# O II 2p³: the 2/3 interval ratio and configuration interaction

**The attempt on this page is wrong.** It derives the term energies of $2p^3$ correctly, then assumes that their interval ratio survives configuration interaction (CI).

## Conventions and model

We use the nonrelativistic Hamiltonian with nuclear charge $Z$ = 8, $LS$ coupling and, in formulas, atomic units. The $1s^2$ shell stays closed and five electrons occupy $2s$ and $2p$. The odd-parity configurations in this space are $2s^22p^3$, with terms ${}^4S$, ${}^2D$, ${}^2P$, and $2p^5$, with the single term ${}^2P$. The interval ratio, taken with the lower ${}^2P$, is

$$\rho=\frac{E({}^2P)-E({}^2D)}{E({}^2D)-E({}^4S)}.$$

For real reduced radial functions $P_i$, the Slater integrals have the form

$$\iint f(r_1)\,\frac{r_<^k}{r_>^{k+1}}\,f'(r_2)\,dr_1\,dr_2,$$

with $f=P_i^2$, $f'=P_j^2$ for $F^k(i,j)$ and $f=f'=P_iP_j$ for $G^k(i,j)$. We abbreviate $F_0=F^0(2p,2p)$ and $F_2=F^2(2p,2p)/25$.

All orbitals are hydrogenic with one assumed charge $\zeta$ = 4. Normalised in $x=\zeta r$, they are

$$P_{1s}=2xe^{-x},\qquad P_{2s}=\frac{x(2-x)e^{-x/2}}{\sqrt8},\qquad P_{2p}=\frac{x^2e^{-x/2}}{\sqrt{24}}.$$

Every number below belongs to this model of O II.

## The wrong attempt

**Line 1: parentage.** Let $\hat G=\sum_{i<j}g_{ij}$ be a spin-free scalar operator. Between antisymmetric states all pairs contribute equally. There are $n(n-1)/2$ pairs, of which $(n-1)(n-2)/2$ lie among the first $n-1$ electrons. For $n\ge3$, expansion in real coefficients of fractional parentage $(b|\}a)$ therefore gives

$$\langle l^na|\hat G|l^na'\rangle=\frac{n}{n-2}\sum_{b,b'}(b|\}a)\,(b'|\}a')\,\langle l^{n-1}b|\hat G|l^{n-1}b'\rangle .$$

The terms $a,a'$ share their total $S$ and $L$, and so do the parents $b,b'$.

**Line 2: grandparentage.** Splitting off the last two electrons instead gives

$$\langle l^na|\hat G|l^na'\rangle=\frac{n(n-1)}{2}\sum_{d,K}(d,K|\}a)\,(d,K|\}a')\,\varepsilon_K .$$

Here $d$ is a term of $l^{n-2}$, $K$ is the orbital angular momentum of the pair, and $\varepsilon_K=\langle l^2K|g|l^2K\rangle$. For $p^2$, $K=0,1,2$ label ${}^1S$, ${}^3P$, ${}^1D$. A diagonal element is thus $\sum_KN_K\varepsilon_K$, with pair counts

$$N_K=\frac{n(n-1)}2\sum_d(d,K|\}a)^2 .$$

**Line 3: the pair counts.** Summing $1$, $(\mathbf s_i+\mathbf s_j)^2$ and $(\mathbf l_i+\mathbf l_j)^2$ over the pairs of $p^n$ gives

$$N_0+N_1+N_2=\tfrac12n(n-1),$$

$$2N_1=S(S+1)+\tfrac34n(n-2),$$

$$2N_1+6N_2=L(L+1)+2n(n-2).$$

| Term | $N_0$ | $N_1$ | $N_2$ |
|---|---|---|---|
| $p^3\ {}^4S$ | 0 | 3 | 0 |
| $p^3\ {}^2D$ | 0 | 3/2 | 3/2 |
| $p^3\ {}^2P$ | 2/3 | 3/2 | 5/6 |
| $p^5\ {}^2P$ | 2/3 | 6 | 10/3 |

For $n=3$ the parent is itself a pair, so $N_K/3$ are the squared coefficients of line 1.

**Line 4: Coulomb energies.** For $g=1/r_{12}$ the multipole expansion gives

$$\varepsilon_K=F_0+30(-1)^K\begin{Bmatrix}1&1&K\\1&1&2\end{Bmatrix}F_2,$$

that is, $\varepsilon_0=F_0+10F_2$, $\varepsilon_1=F_0-5F_2$ and $\varepsilon_2=F_0+F_2$. Apart from a constant common to the three terms,

$$E({}^4S)=3F_0-15F_2,\qquad E({}^2D)=3F_0-6F_2,\qquad E({}^2P)=3F_0 .$$

The intervals are $9F_2$ and $6F_2$, so $\rho=2/3$.

**Line 5 (wrong).** Now admit $2p^5$. Its effect on the three terms can be written as an effective two-body operator, and lines 1–3 hold for such an operator. "So CI just replaces $F_0,F_2$ by effective values $F_0',F_2'$, which cancel from $\rho$."

**Line 6 (wrong answer).** The ${}^4S$ and ${}^2D$ terms have no partner in $2p^5$, so their interval remains $9F_2$ = 3.44 eV. "With $\rho=2/3$, the ${}^2P$ term lies 2.30 eV above ${}^2D$ after CI."

## The symptom

If ${}^4S$ and ${}^2D$ both stay put, then $F_0'=F_0$ and $F_2'=F_2$. The attempt therefore predicts that ${}^2P$ stays put too, although it has a partner to mix with.

Measured from the unmixed $2s^22p^3\ {}^2P$ energy, the ${}^2P$ block of the Hamiltonian is

$$M=\begin{pmatrix}0&V\\V&\Delta\end{pmatrix},$$

with coupling $V$ and gap $\Delta$. A zero shift requires $\det M=-V^2$ to vanish, and $V$ is shown below to be nonzero. **The predicted energy is not an eigenvalue.**

The same fault appears when $F_2'$ is extracted from the correct CI energies derived below. The lower interval divided by 9 gives 0.383 eV, while the upper interval divided by 6 gives 0.283 eV. No single $F_2'$ fits both.

## The faulty line

The fault is the quoted sentence of line 5. For arbitrary pair energies the table gives

$$E({}^2D)-E({}^4S)=\tfrac32(\varepsilon_2-\varepsilon_1),\qquad E({}^2P)-E({}^2D)=\tfrac23(\varepsilon_0-\varepsilon_2),$$

and hence

$$\rho=\frac49\,\frac{\varepsilon_0-\varepsilon_2}{\varepsilon_2-\varepsilon_1}.$$

Parentage supplies the factor 4/9. The value 2/3 needs the further condition $2(\varepsilon_0-\varepsilon_2)=3(\varepsilon_2-\varepsilon_1)$, which holds in line 4 because two Slater integrals fix three pair energies.

An effective operator need not obey that condition. Lowering ${}^2P$ by $\delta$ while holding the other terms fixed corresponds to $\varepsilon_0\to\varepsilon_0-\tfrac32\delta$ with $\varepsilon_1,\varepsilon_2$ unchanged. No choice of $F_0',F_2'$ does this.

## The mended derivation

Keep lines 1–4, and calculate $M$.

**Coupling.** The part of the repulsion that takes $2s^22p^3$ to $2p^5$ is $vB^\dagger A$. Here $A$ removes the $2s^2$ pair, $B^\dagger$ creates a normalised $2p^2\ {}^1S$ pair, and $v=\langle 2p^2\,{}^1S|g|2s^2\,{}^1S\rangle$.

Up to a phase, the angular function of $p^2\ {}^1S$ is $\sqrt3\cos\theta_{12}$ times that of $s^2$, where $\theta_{12}$ is the angle between the electrons. It selects the $k=1$ multipole, and $\cos^2\theta_{12}$ averages to 1/3, so $|v|=G^1(2s,2p)/\sqrt3$.

The operator $B^\dagger B$ counts ${}^1S$ pairs. Acting on $p^5\ {}^2P$, the scalar $B$ thus produces $p^3\ {}^2P$ with squared norm $N_0=2/3$. Choosing the relative phase to make $V$ positive,

$$V=\sqrt{\tfrac23}\,|v|=\frac{\sqrt2}{3}\,G^1(2s,2p).$$

**Gap.** The $2s$ and $2p$ orbitals have the same one-electron energy, $\zeta^2/8-Z\zeta/4$, which cancels from $\Delta$. An electron in orbital $j$ with angular momentum $l$ interacts with a closed $s$ shell $i$ through

$$U(i,j)=2F^0(i,j)-\frac{G^l(i,j)}{2l+1}.$$

The last row of the pair table gives $10F_0-20F_2$ for the repulsion within $2p^5$. Subtracting the diagonal energy of $2s^22p^3\ {}^2P$ from that of $2p^5$ leaves

$$\Delta=2U(1s,2p)-2U(1s,2s)-3U(2s,2p)-F^0(2s,2s)+7F_0-20F_2 .$$

**Lower root.** The lower eigenvalue of $M$ is $-\delta$, where

$$\delta=\sqrt{\tfrac14\Delta^2+V^2}-\tfrac12\Delta .$$

The upper interval becomes $6F_2-\delta$, so

$$\boxed{\rho=\frac23-\frac{\delta}{9F_2}}$$

Since $\delta>0$ for $V\ne0$, this mixing pushes the ratio below 2/3.

## Size of the error in O II

The model orbitals give these integrals, in units of $\zeta$ hartree:

| Orbitals | Direct | Exchange or quadrupole |
|---|---|---|
| $1s,2s$ | $F^0$ = 0.2099 | $G^0$ = 0.02195 |
| $1s,2p$ | $F^0$ = 0.2428 | $G^1$ = 0.05121 |
| $2s,2s$ | $F^0$ = 0.1504 | none |
| $2s,2p$ | $F^0$ = 0.1621 | $G^1$ = 0.08789 |
| $2p,2p$ | $F^0$ = 0.1816 | $F^2$ = 0.08789 |

At the assumed $\zeta$, they yield $V$ = 4.51 eV, $\Delta$ = 33.5 eV and $\delta$ = 0.597 eV.

| Quantity | Wrong attempt | Mended |
|---|---|---|
| $E({}^2D)-E({}^4S)$ in eV | 3.44 | 3.44 |
| $E({}^2P)-E({}^2D)$ in eV | 2.30 | 1.70 |
| $\rho$ | 0.667 | 0.493 |

The attempt overestimates the upper interval and the ratio by 35% of their mended values.

The mended ratio equals the attempt's 2/3 only at zero coupling and falls below it almost quadratically as $V$ grows. The plot treats $V$ as a free parameter, with $\Delta$ = 33.5 eV and $9F_2$ = 3.44 eV held fixed. At the model's coupling, $V$ = 4.51 eV, the ratio has dropped to 0.493.

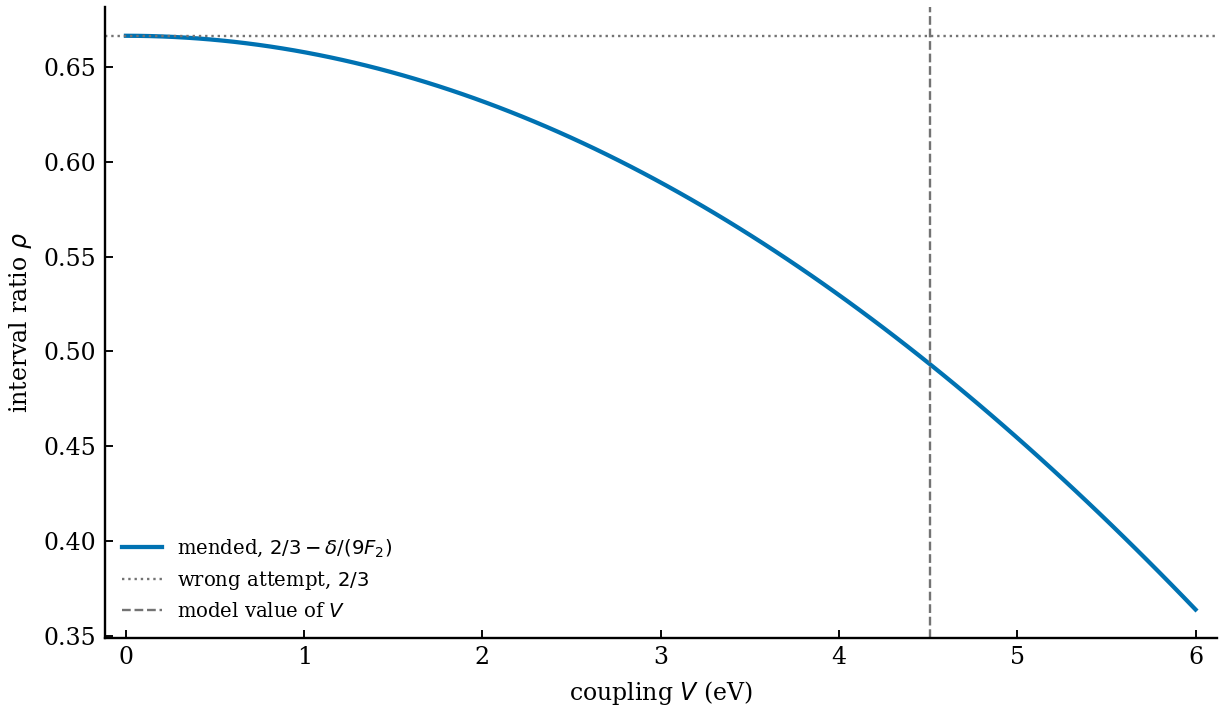

The weight of $2p^5$ in the lower ${}^2P$ state is $w=\delta^2/(\delta^2+V^2)$, or 1.7%. The secular equation $\delta(\delta+\Delta)=V^2$ turns this into $\delta=w\Delta/(1-2w)$. The small weight causes a much larger relative error because it multiplies $\Delta$, which is 14.6 times the unmixed interval $6F_2$.

Finally, $F_2$, $V$ and $\Delta$ are each proportional to $\zeta$ and independent of $Z$. The model's ratio of 0.493 is therefore the same for any assumed $\zeta$, and raising the nuclear charge does not restore 2/3.